\section*{Sign of the temperature dependence of precursor-mediated sticking}

\subsection*{Setting and statement}

The modification step of an atomic layer etch is modelled as dissociative chlorination of a bare surface: Cl$_2$ on a model Si(111) face, at a surface temperature $T$ between 100 and 600 K. The initial sticking probability $S_0$ is the fraction of incident molecules that dissociate in the limit of zero coverage. It counts molecules; each dissociation deposits two Cl atoms. The incident flux and the state of the gas are held fixed as $T$ varies.

An incident molecule is trapped with probability $a$, $0<a\le 1$, into a weakly bound intact state, the precursor Cl$_2^*$. Otherwise it is reflected. The precursor has two exits, desorption (d) and dissociative chemisorption (c):
\begin{equation}
\mathrm{Cl_2(gas)}\;\xleftarrow{\ \mathrm{d}\ }\;\mathrm{Cl_2^*}\;\xrightarrow{\ \mathrm{c}\ }\;2\,\mathrm{Cl(ads)} .
\label{eq:scheme}
\end{equation}
The barriers $E_d>0$ and $E_c>0$ are measured from the bottom of the precursor well. The corresponding frequency factors are $\nu_d$ and $\nu_c$. With $k_B$ the Boltzmann constant, define
\begin{equation}
\Delta=E_d-E_c,\qquad r=\frac{\nu_d}{\nu_c},\qquad \rho=r\,e^{-\Delta/k_BT}.
\label{eq:defs}
\end{equation}
Trapping is taken to have no barrier, so $E_d$ is the level of a free molecule at rest. Then $\Delta>0$ puts the top of the dissociation barrier below the gas level, and $\Delta<0$ puts it above.

\textbf{Result.}
\begin{equation}
S_0=\frac{a}{1+(\nu_d/\nu_c)\,e^{-(E_d-E_c)/k_BT}} .
\label{eq:result}
\end{equation}
If $a$, $r$ and $\Delta$ are independent of $T$, then $S_0$ falls on heating for $E_d>E_c$, rises for $E_d<E_c$, and is constant for $E_d=E_c$.

\subsection*{Route A: population balance and differentiation}

\paragraph{Balance.}
Let $n$ be the number of precursors per unit area and $F$ the incident flux of molecules. Take both exits to be first order in $n$, with Arrhenius rate constants
\begin{equation}
k_d=\nu_d\,e^{-E_d/k_BT},\qquad k_c=\nu_c\,e^{-E_c/k_BT}.
\label{eq:rates}
\end{equation}
Gain by trapping minus loss through the exits gives
\begin{equation}
\frac{dn}{dt}=aF-\frac{n}{\tau},\qquad \tau=\frac{1}{k_d+k_c}.
\label{eq:balance}
\end{equation}
Switch on a constant flux at $t=0$, with $n(0)=0$. Multiplication by $e^{t/\tau}$ turns the balance into $d(ne^{t/\tau})/dt=aFe^{t/\tau}$, whence
\begin{equation}
n(t)=aF\tau\left(1-e^{-t/\tau}\right).
\label{eq:nt}
\end{equation}

\paragraph{Sticking probability.}
Molecules dissociate at the rate $k_cn$ per unit area. For $t\gg\tau$ the population tends to $aF\tau$, and
\begin{equation}
S_0=\frac{k_c\,aF\tau}{F}=\frac{a\,k_c}{k_c+k_d}=\frac{a}{1+k_d/k_c}.
\label{eq:SA}
\end{equation}
By \eqref{eq:rates}, $k_d/k_c=\rho$. This is \eqref{eq:result}.

A finite pulse $F(t)$ gives the same fraction. The population vanishes before the pulse and long after it, so the time integral of \eqref{eq:balance} is $\int n\,dt=a\tau\int F\,dt$. The number of dissociations per unit area is therefore
\begin{equation}
k_c\int n\,dt=S_0\int F\,dt ,
\label{eq:pulse}
\end{equation}
whatever the shape of the pulse.

\paragraph{Sign.}
Hold $a$, $r$ and $\Delta$ constant. From \eqref{eq:defs}, $d\rho/dT=\rho\,\Delta/k_BT^2$. Differentiating $S_0=a/(1+\rho)$,
\begin{equation}
\frac{dS_0}{dT}=-\frac{a\,\rho}{(1+\rho)^2}\,\frac{E_d-E_c}{k_BT^2}.
\label{eq:slope}
\end{equation}
The factor $a\rho/[(1+\rho)^2k_BT^2]$ is positive. The slope thus has the sign of $E_c-E_d$ at every temperature, which is the stated rule. Both rate constants grow on heating, but the one with the higher barrier grows by the larger factor and gains a larger share of the precursors.

\paragraph{Apparent activation energy.}
Since $\rho/(1+\rho)=1-S_0/a$, equation \eqref{eq:slope} gives
\begin{equation}
E_{\mathrm{app}}\equiv k_BT^2\,\frac{d\ln S_0}{dT}=-\left(1-\frac{S_0}{a}\right)\Delta .
\label{eq:Eapp}
\end{equation}
It is negative for $\Delta>0$ although both barriers are positive. It tends to zero for $\rho\to0$ and to $E_c-E_d$ for $\rho\to\infty$.

\subsection*{Route B: histories of a single molecule}

\paragraph{Attempts.}
Follow one trapped molecule through a sequence of statistically independent attempts to leave the well. Here $\nu_d$ and $\nu_c$ are the mean frequencies of attempts at the two exits. A given attempt is directed at d or at c with probability
\begin{equation}
q_d=\frac{\nu_d}{\nu},\qquad q_c=\frac{\nu_c}{\nu},\qquad \nu=\nu_d+\nu_c .
\label{eq:q}
\end{equation}
At each attempt the energy $\varepsilon$ of the escape coordinate is drawn afresh, independently of the direction, from the canonical distribution of a classical harmonic mode. For angular frequency $\omega$, the orbit of energy $\varepsilon$ encloses the phase-space area $2\pi\varepsilon/\omega$. The area is linear in $\varepsilon$, so the density of states is constant and the normalised distribution is
\begin{equation}
f(\varepsilon)=\frac{e^{-\varepsilon/k_BT}}{k_BT},\qquad \varepsilon\ge0 .
\label{eq:f}
\end{equation}
An attempt at exit $i$ succeeds if $\varepsilon>E_i$ and fails otherwise. The probability that a given attempt removes the molecule through exit $i$ is
\begin{equation}
w_i=q_i\int_{E_i}^{\infty}f(\varepsilon)\,d\varepsilon=q_i\,e^{-E_i/k_BT},\qquad i=d,c .
\label{eq:w}
\end{equation}
The probability of failure is $w_0=1-w_d-w_c$, with $0<w_0<1$.

\paragraph{Sum over histories.}
A history that ends in dissociation at attempt $j$ consists of $j-1$ failures and one success at c. Histories with different $j$ are mutually exclusive, so their probabilities add:
\begin{equation}
P_c=\sum_{j=1}^{\infty}w_0^{\,j-1}w_c=\frac{w_c}{1-w_0}=\frac{w_c}{w_c+w_d}.
\label{eq:Pc}
\end{equation}
Likewise $P_d=w_d/(w_c+w_d)$. Hence $P_c+P_d=1$: the molecule leaves with probability one. Sticking requires trapping followed by dissociation, so
\begin{equation}
S_0=aP_c=\frac{a}{1+w_d/w_c},\qquad \frac{w_d}{w_c}=\frac{\nu_d}{\nu_c}\,e^{-(E_d-E_c)/k_BT}.
\label{eq:SB}
\end{equation}
This is again \eqref{eq:result}.

\paragraph{Sign by pairing histories.}
The sign follows from the histories themselves, without use of \eqref{eq:SB}. Let $\Delta\ne0$, and label the exit with the lower barrier $l$ and the other $h$, so that $E_h-E_l=|\Delta|$. Regard a history as an unending sequence of attempts whose first success decides the outcome.

Attempts with $\varepsilon\le E_l$ fail at either exit; delete them. For each retained attempt define the scaled excess energy $x=(\varepsilon-E_l)/k_BT$. By \eqref{eq:f}, for any $y\ge0$,
\begin{equation}
\mathrm{Prob}(x>y)=\frac{e^{-(E_l+yk_BT)/k_BT}}{e^{-E_l/k_BT}}=e^{-y}.
\label{eq:excess}
\end{equation}
The directions keep their probabilities $q_l$ and $q_h$, because they are independent of the energy. The reduced history, a sequence of pairs (direction, $x$), thus has a probability law that does not contain $T$. One set of reduced histories serves for all temperatures.

Temperature enters through the rule that decides the outcome. A retained attempt at $l$ succeeds. A retained attempt at $h$ succeeds if $x$ exceeds the threshold
\begin{equation}
y(T)=\frac{|\Delta|}{k_BT}.
\label{eq:threshold}
\end{equation}
So the molecule leaves through $h$ if some attempt at $h$ with $x>y(T)$ precedes the first retained attempt at $l$; otherwise it leaves through $l$.

Take $T_2>T_1$, so that the thresholds obey $y_2<y_1$, and apply both to the same reduced history.
\begin{enumerate}
\item An attempt with $x>y_1$ also has $x>y_2$. Every history that leaves through $h$ at $T_1$ therefore leaves through $h$ at $T_2$.
\item Consider histories whose first attempt is at $h$ with $y_2<x<y_1$ and whose second is at $l$. They leave through $l$ at $T_1$ and through $h$ at $T_2$. By \eqref{eq:excess} their probability is $q_h\,(e^{-y_2}-e^{-y_1})\,q_l$.
\end{enumerate}
Together,
\begin{equation}
P_h(T_2)-P_h(T_1)\ge q_hq_l\left(e^{-y_2}-e^{-y_1}\right)>0 .
\label{eq:pairing}
\end{equation}
Heating moves probability to the exit with the higher barrier. For $E_d>E_c$ that exit is desorption, and $S_0=a(1-P_h)$ falls. For $E_d<E_c$ it is dissociation, and $S_0=aP_h$ rises. For $E_d=E_c$ the first retained attempt succeeds in either direction, and $S_0=aq_c$ is constant.

\subsection*{Two model surfaces}

All parameters are assumed, and the numbers describe the models, not the real Cl$_2$/Si(111) system. Both models have $a=0.8$, $E_d$ = 0.20 eV, $\nu_d$ = 1.0 × 10¹³ s$^{-1}$ and $\nu_c$ = 1.0 × 10¹² s$^{-1}$. Model I has $E_c$ = 0.15 eV, so $\Delta>0$. Model II has $E_c$ = 0.25 eV, so $\Delta<0$. Equations \eqref{eq:result} and \eqref{eq:Eapp} give:

\begin{center}
\begin{tabular}{rcccc}
\hline
 & \multicolumn{2}{c}{Model I} & \multicolumn{2}{c}{Model II} \\
$T$ (K) & $S_0$ & $E_{\mathrm{app}}$ (meV) & $S_0$ & $E_{\mathrm{app}}$ (meV) \\
\hline
100 & 0.777 & -1.5 & 2.42 × 10⁻⁴ & 50.0 \\
200 & 0.516 & -17.7 & 0.00437 & 49.7 \\
300 & 0.327 & -29.6 & 0.0114 & 49.3 \\
450 & 0.213 & -36.7 & 0.0214 & 48.7 \\
600 & 0.167 & -39.6 & 0.0293 & 48.2 \\
\hline
\end{tabular}
\end{center}

For $T\to\infty$, equation \eqref{eq:result} tends to $a/(1+r)$ = 0.0727 in both models. Model I approaches this value from above and model II from below. In model I the exits are equally likely, $\rho=1$, at $T=\Delta/(k_B\ln r)$ = 252 K.

The gap between the falling curve of model I and the rising curve of model II narrows from a factor of 3200 at 100 K to a factor of 5.7 at 600 K. The figure shows $S_0(T)$ from \eqref{eq:result} on a logarithmic scale, with $a=0.8$ and $r=10$ held fixed, for $\Delta$ = 50 meV (model I) and −50 meV (model II). Neither curve crosses the horizontal line $a/(1+r)$, which is also the constant $S_0$ of a surface with $E_d=E_c$.

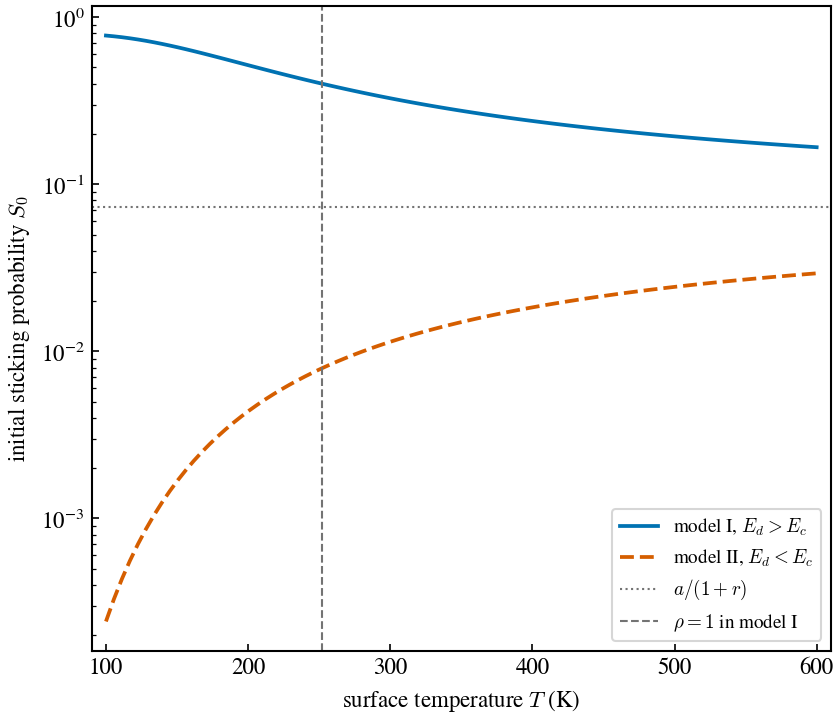

With $N_s$ chlorine sites per unit area, the initial uptake rate $2S_0F$ sets the time scale of the modification step,
\begin{equation}
t_{\mathrm{Cl}}=\frac{N_s}{2S_0F}.
\label{eq:tCl}
\end{equation}
At fixed flux, heating from 100 to 600 K lengthens $t_{\mathrm{Cl}}$ by a factor of 4.66 in model I and shortens it by a factor of 121 in model II.

\subsection*{What each route assumes}

\paragraph{Both routes.}
There is one precursor state, with the two irreversible exits of \eqref{eq:scheme}. Every dissociation passes through it. The surface is bare and uniform, and precursors do not interact. Once trapped, a molecule has no memory of its incident state, so $a$ enters as a separate factor.

\paragraph{Route A.}
\begin{itemize}
\item The precursors are described by a mean density, with first-order losses and rate constants independent of time.
\item The Arrhenius form \eqref{eq:rates} is a premise. No energy distribution or mechanism of escape is specified.
\item Either the population is steady, $t\gg\tau$, or a whole pulse is counted, as in \eqref{eq:pulse}.
\item The surface stays nearly bare meanwhile. By \eqref{eq:nt}, the precursor coverage $n/N_s$ is at most $aF\tau/N_s$ and the chlorine coverage is at most $t/t_{\mathrm{Cl}}$. Both bounds are taken to be small.
\end{itemize}
For the models, take $F$ = 1.0 × 10¹⁵ cm$^{-2}$\,s$^{-1}$ and an assumed $N_s$ = 8.0 × 10¹⁴ cm$^{-2}$. Both rate constants grow with $T$, so the longest lifetime is that of model II at 100 K: $\tau$ = 1.20 ms. The precursor coverage is then at most 0.00120. The shortest $t_{\mathrm{Cl}}$ belongs to the largest $S_0$, that of model I at 100 K, and is 0.515 s. It exceeds the longest lifetime by a factor of 429, so an interval $\tau\ll t\ll t_{\mathrm{Cl}}$ exists over the whole temperature range.

\paragraph{Route B.}
\begin{itemize}
\item A single molecule is followed. No flux, density or steady state enters.
\item The attempts are independent, and the energy is thermal at each of them, including the first after trapping.
\item The density of states is constant, each threshold is sharp, and direction is independent of energy. The Boltzmann factors in \eqref{eq:w} follow from these premises.
\item The attempts enter through their order and the fractions \eqref{eq:q}. Their spacing in time is left open.
\end{itemize}
The rate constants of route A follow from route B with one further premise, that the attempts form a Poisson process of rate $\nu$. The probability that the precursor survives to time $t$ is then
\begin{equation}
\sum_{j=0}^{\infty}e^{-\nu t}\,\frac{(\nu t)^j}{j!}\,w_0^{\,j}=e^{-\nu(w_d+w_c)t}=e^{-t/\tau},
\label{eq:survival}
\end{equation}
with $k_i=\nu w_i$ as in \eqref{eq:rates}. Evenly spaced attempts give a survival probability that falls in steps, yet leave \eqref{eq:Pc} unchanged. An exponential distribution of lifetimes is thus a premise of route A and not of route B.

\paragraph{The sign rule.}
Equation \eqref{eq:result} is derived at fixed $T$, so it still holds if $a$ and $r$ depend on $T$. Their constancy is used in \eqref{eq:slope} and in the pairing of histories. Without it, and with $\Delta$ still constant, the logarithmic derivative of \eqref{eq:result} is
\begin{equation}
\frac{d\ln S_0}{dT}=\frac{d\ln a}{dT}-\frac{\rho}{1+\rho}\left(\frac{\Delta}{k_BT^2}+\frac{d\ln r}{dT}\right).
\label{eq:general}
\end{equation}
For constant $a$ and $r\propto T^m$, the slope has the sign of $-(\Delta+mk_BT)$. For constant $r$, a trapping probability that falls on heating reinforces the decline at $\Delta>0$ and opposes the rise at $\Delta<0$.

In model II, replace the constant $a$ by $a\propto e^{-T/T_a}$ with an assumed $T_a$ = 300 K. The slope vanishes where
\begin{equation}
\frac{\rho}{1+\rho}\,\frac{|\Delta|}{k_BT^2}=\frac{1}{T_a}.
\label{eq:max}
\end{equation}
For $\Delta<0$ both factors on the left decrease with $T$, so there is a single root, and it is a maximum of $S_0$. It lies at 412 K. Above it $S_0$ falls although $E_d<E_c$. To infer $E_d>E_c$ from a falling $S_0$, the temperature dependence of $a$ and $r$ must therefore be known.